# Strain derivatives of two-centre hoppings and deformation potentials of diamond-type crystals

## Statement

**Premises.**

1. The basis is orthonormal: one $s$ and three $p$ orbitals per atom, with the $p$ orbitals along the fixed cubic axes $x,y,z$. Spin–orbit coupling is left out.
2. Hopping connects nearest neighbours and has the Slater–Koster two-centre form. The radial functions $V_{ss\sigma}<0$, $V_{sp\sigma}$, $V_{pp\sigma}$ and $V_{pp\pi}$ depend on the bond length $d$ alone.
3. The on-site energies $E_s$ and $E_p$ do not change with strain.
4. The strain $\varepsilon$ is small, homogeneous and diagonal in the cubic axes, with $\operatorname{tr}\varepsilon=\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}$. Extension is positive.

**Derivative of a hopping.** Let the bond vector $\mathbf d=d\,(l,m,n_z)$ change by $\mathbf u$. Split the change into a radial part $\delta d$ and a transverse part $\mathbf t$:

$$\delta d=\hat{\mathbf d}\cdot\mathbf u,\qquad \mathbf t=\mathbf u-\hat{\mathbf d}\,\delta d .$$

To first order, with $V'=dV/dd$,

$$\delta E_{ss}=V_{ss\sigma}'\,\delta d,\qquad \delta E_{sx}=l\,V_{sp\sigma}'\,\delta d+\frac{V_{sp\sigma}}{d}\,t_x,$$

$$\delta E_{xx}=\left[l^2V_{pp\sigma}'+(1-l^2)V_{pp\pi}'\right]\delta d+\frac{2l\,t_x}{d}\,(V_{pp\sigma}-V_{pp\pi}),$$

$$\delta E_{xy}=lm\,(V_{pp\sigma}'-V_{pp\pi}')\,\delta d+\frac{l\,t_y+m\,t_x}{d}\,(V_{pp\sigma}-V_{pp\pi}).$$

**Deformation potentials.** Let $V_{ss\sigma}$, $V_{pp\sigma}$ and $V_{pp\pi}$ vary as $d^{-n}$, and define

$$V_{xx}=\tfrac43\,(V_{pp\sigma}+2V_{pp\pi}).$$

The energy difference $G=E(\Gamma_{2'})-E(\Gamma_{25'})$ then has the volume deformation potential

$$a=\frac{dG}{d\ln\Omega}=-\frac n3\left(4|V_{ss\sigma}|+V_{xx}\right),$$

where $\Omega$ is the cell volume. The tetragonal deformation potential of $\Gamma_{25'}$ is

$$b=-\frac89\,(V_{pp\sigma}-V_{pp\pi}).$$

All hoppings are taken at the unstrained bond length. The exponent $n$ does not enter $b$.

**Sign convention for $b$.** The traceless part of the strain shifts the $\Gamma_{25'}$ state built from $p_j$ orbitals by $3b\,(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon)$. In terms of the angular momentum matrices $L_j$ for $L=1$ (in units of $\hbar$), this is the operator $-3b\sum_j(L_j^2-\tfrac23)\,\varepsilon_{jj}$, because $L_j^2$ is 0 on $p_j$ and 1 on the other two orbitals.

## Proof

### Step 1: derivative of a hopping

For an $s$ or $p$ orbital on the first atom and an orbital on the second, with direction cosines pointing from first to second, the two-centre forms are

$$E_{ss}=V_{ss\sigma},\qquad E_{sx}=l\,V_{sp\sigma},\qquad E_{xs}=-l\,V_{sp\sigma},$$

$$E_{xx}=l^2V_{pp\sigma}+(1-l^2)V_{pp\pi},\qquad E_{xy}=lm\,(V_{pp\sigma}-V_{pp\pi}).$$

The length changes by $\hat{\mathbf d}\cdot\mathbf u=\delta d$. The unit vector changes by

$$\delta\hat{\mathbf d}=\frac{\mathbf u}{d}-\frac{\mathbf d\,\delta d}{d^2}=\frac{\mathbf t}{d}.$$

Hence $\delta V=V'\delta d$, $\delta l=t_x/d$ and $\delta m=t_y/d$. The product rule applied to the two-centre forms gives the stated derivatives.

### Step 2: the strained bonds

Put an atom A at the origin. Its four neighbours B lie at

$$\mathbf d_i=\frac{d}{\sqrt3}\,(s_x,s_y,s_z),\qquad (s_x,s_y,s_z)=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

A strain may also displace sublattice B against sublattice A by a vector $\mathbf w$. Take $\mathbf w$ to be the unique equilibrium displacement, linear in $\varepsilon$. A rotation by $\pi$ about the $x$ axis through A maps the unstrained crystal onto itself and leaves a diagonal $\varepsilon$ unchanged. It must therefore leave $\mathbf w$ unchanged, so $w_y=w_z=0$. The same rotation about $y$ gives $w_x=0$. Each bond thus changes by $\mathbf u=\varepsilon\,\mathbf d_i$ and nothing else.

With direction cosines $l_j=s_j/\sqrt3$ and $s_j^2=1$,

$$\frac{\delta d}{d}=\sum_j l_j^2\,\varepsilon_{jj}=\frac13\operatorname{tr}\varepsilon,\qquad \frac{t_j}{d}=l_j\left(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon\right).$$

All four bonds have the same $\delta d$. For a traceless strain $\delta d=0$, so the bonds turn without changing length to first order.

### Step 3: the Hamiltonian at $\Gamma$

At $\mathbf k=0$ all Bloch phases equal 1. In the order (orbitals on A, orbitals on B) the Hamiltonian is

$$H=\begin{pmatrix}D&M\\M^{T}&D\end{pmatrix},\qquad D=\operatorname{diag}(E_s,E_p,E_p,E_p),$$

where $M$ is the sum of the $4\times4$ two-centre matrices over the four bonds.

Under diagonal strain the bond components are $s_j(1+\varepsilon_{jj})\,d/\sqrt3$, and the four lengths stay equal. The $s$–$p$ elements of $M$ are therefore proportional to $\sum_i s_j=0$. The elements between different $p$ orbitals are proportional to $\sum_i s_js_k=0$ for $j\ne k$. So $M$ is diagonal, with elements

$$M_{ss}=4V_{ss\sigma},\qquad M_{jj}=4\left[l_j^2V_{pp\sigma}+(1-l_j^2)V_{pp\pi}\right].$$

Without strain $l_j^2=\tfrac13$, and $M_{jj}=V_{xx}$.

Each orbital type now forms a $2\times2$ problem with equal diagonal elements. Its eigenstates are the sum and the difference of the orbitals on A and B, with energies $E+M$ and $E-M$.

Inversion about a bond centre exchanges A and B and reverses the sign of $p$ orbitals. The difference $p_{j,A}-p_{j,B}$ is therefore even, and the three such states form $\Gamma_{25'}$. The difference $s_A-s_B$ is odd and is $\Gamma_{2'}$. Hence

$$E_j(\Gamma_{25'})=E_p-M_{jj},\qquad E(\Gamma_{2'})=E_s-4V_{ss\sigma}=E_s+4|V_{ss\sigma}|,$$

and without strain

$$G=E_s-E_p+4|V_{ss\sigma}|+V_{xx}.$$

### Step 4: first-order shifts

For $V\propto d^{-n}$ one has $V'\delta d=-nV\,\delta d/d=-\tfrac n3V\operatorname{tr}\varepsilon$. Insert this and Step 2 into the derivative of $E_{xx}$, written for axis $j$. The transverse term of one bond is

$$\frac{2l_jt_j}{d}\,(V_{pp\sigma}-V_{pp\pi})=\frac23\left(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon\right)(V_{pp\sigma}-V_{pp\pi}).$$

It is the same for all four bonds, so

$$\delta M_{jj}=-\frac n3V_{xx}\operatorname{tr}\varepsilon+\frac83\,(V_{pp\sigma}-V_{pp\pi})\left(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon\right).$$

The $s$ level has no angular term:

$$\delta E(\Gamma_{2'})=-\frac{4n}{3}|V_{ss\sigma}|\operatorname{tr}\varepsilon .$$

### Step 5: reading off $a$ and $b$

Since $\delta E_j(\Gamma_{25'})=-\delta M_{jj}$, the traceless part of the strain shifts this level by

$$-\frac83\,(V_{pp\sigma}-V_{pp\pi})\left(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon\right).$$

Setting this equal to $3b\,(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon)$ gives the stated $b$. No derivative $V'$ has entered it, so the same $b$ holds for any differentiable radial functions.

The difference $G_j=E(\Gamma_{2'})-E_j(\Gamma_{25'})$ shifts by

$$\delta G_j=-\frac n3\left(4|V_{ss\sigma}|+V_{xx}\right)\operatorname{tr}\varepsilon-3b\left(\varepsilon_{jj}-\tfrac13\operatorname{tr}\varepsilon\right).$$

For hydrostatic strain the second term vanishes. To first order $\operatorname{tr}\varepsilon=\delta\ln\Omega$, so the first coefficient is $a$. $\blacksquare$

## Illustration: diamond under stress along [001]

**Strain.** Let a uniaxial stress $X$, positive in tension, act along $z$ with free side faces. Hooke's law for a cubic crystal reads

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_{xx}=X,\qquad C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{xx}+\varepsilon_{zz})=0,\qquad \varepsilon_{yy}=\varepsilon_{xx}.$$

Adding twice the second equation to the first, and subtracting the second from the first, gives

$$\operatorname{tr}\varepsilon=\frac{X}{C_{11}+2C_{12}},\qquad \Delta\equiv\varepsilon_{zz}-\varepsilon_{xx}=\frac{X}{C_{11}-C_{12}}.$$

The traceless parts are $\varepsilon_{zz}-\tfrac13\operatorname{tr}\varepsilon=\tfrac23\Delta$ and $\varepsilon_{xx}-\tfrac13\operatorname{tr}\varepsilon=-\tfrac13\Delta$. The triplet $\Gamma_{25'}$ splits into a singlet ($p_z$) and a doublet ($p_x,p_y$), with

$$\delta G_z=a\operatorname{tr}\varepsilon-2b\Delta,\qquad \delta G_x=\delta G_y=a\operatorname{tr}\varepsilon+b\Delta,$$

$$E_z(\Gamma_{25'})-E_x(\Gamma_{25'})=3b\Delta .$$

**Inputs.** The compiled elastic constants of diamond at 300 K (Ioffe Institute) are $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa. The stress is $X=$ −1 GPa, a compression.

The electronic parameters are assumed values of a model crystal: $V_{ss\sigma}=$ −4 eV, $V_{pp\sigma}=$ 7 eV, $V_{pp\pi}=$ −2 eV and $n=$ 2. The energy shifts below are therefore results of this model.

**Results.** The model has $V_{xx}=$ 4.00 eV.

| Quantity | Value |
|---|---|
| $\operatorname{tr}\varepsilon$ | −7.54 × 10⁻⁴ |
| $\Delta$ | −0.00105 |
| $a$ | −13.3 eV |
| $b$ | −8.00 eV |
| $E_z(\Gamma_{25'})-E_x(\Gamma_{25'})$ | 25.1 meV |
| $\delta G_z$ (singlet) | −6.71 meV |
| $\delta G_x$ (doublet) | 18.4 meV |

Under this compression the singlet lies above the doublet. The volume term raises both energy differences. For the singlet the shear term outweighs it, and $\Gamma_{2'}$ and the singlet approach each other.

Does the singlet approach $\Gamma_{2'}$ for every exponent $n$? The plot shows the first-order shifts $\delta G_z$ and $\delta G_x$ against $n$, with the stress held at $X=$ −1 GPa and the hoppings at the unstrained bond length held at the values above. It does so only below $n=$ 3.33, where $\delta G_z$ changes sign; the two lines stay parallel, because $n$ does not enter $b$ and so leaves the splitting of $\Gamma_{25'}$ unchanged.

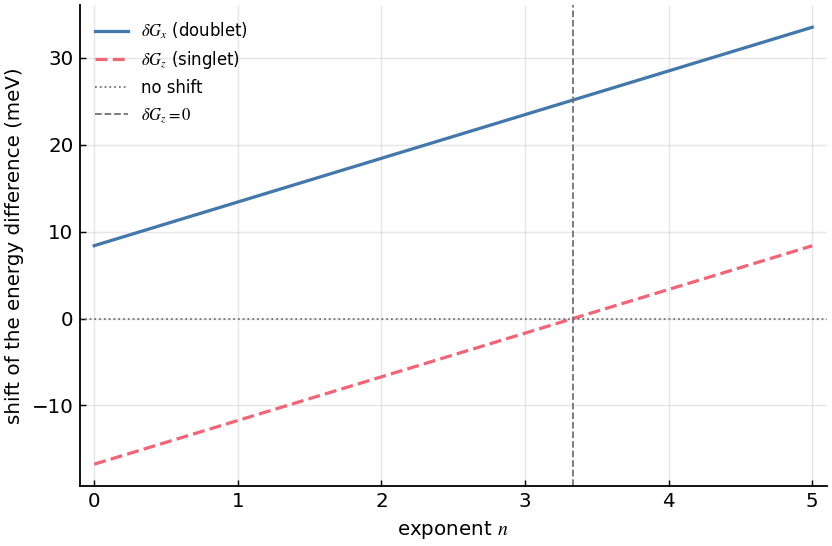

**Check by diagonalisation.** Take $E_s=0$ as the zero of energy, and assume $E_p=$ 8 eV and, at the unstrained bond length, $V_{sp\sigma}=$ 6 eV with the same power law. The eigenvalues of the $8\times8$ matrix $H$, built from the four strained bonds without expansion in $\varepsilon$, give $\delta G_z=$ −6.72 meV and $\delta G_x=$ 18.4 meV. Both agree with the first-order formulas within 1 %.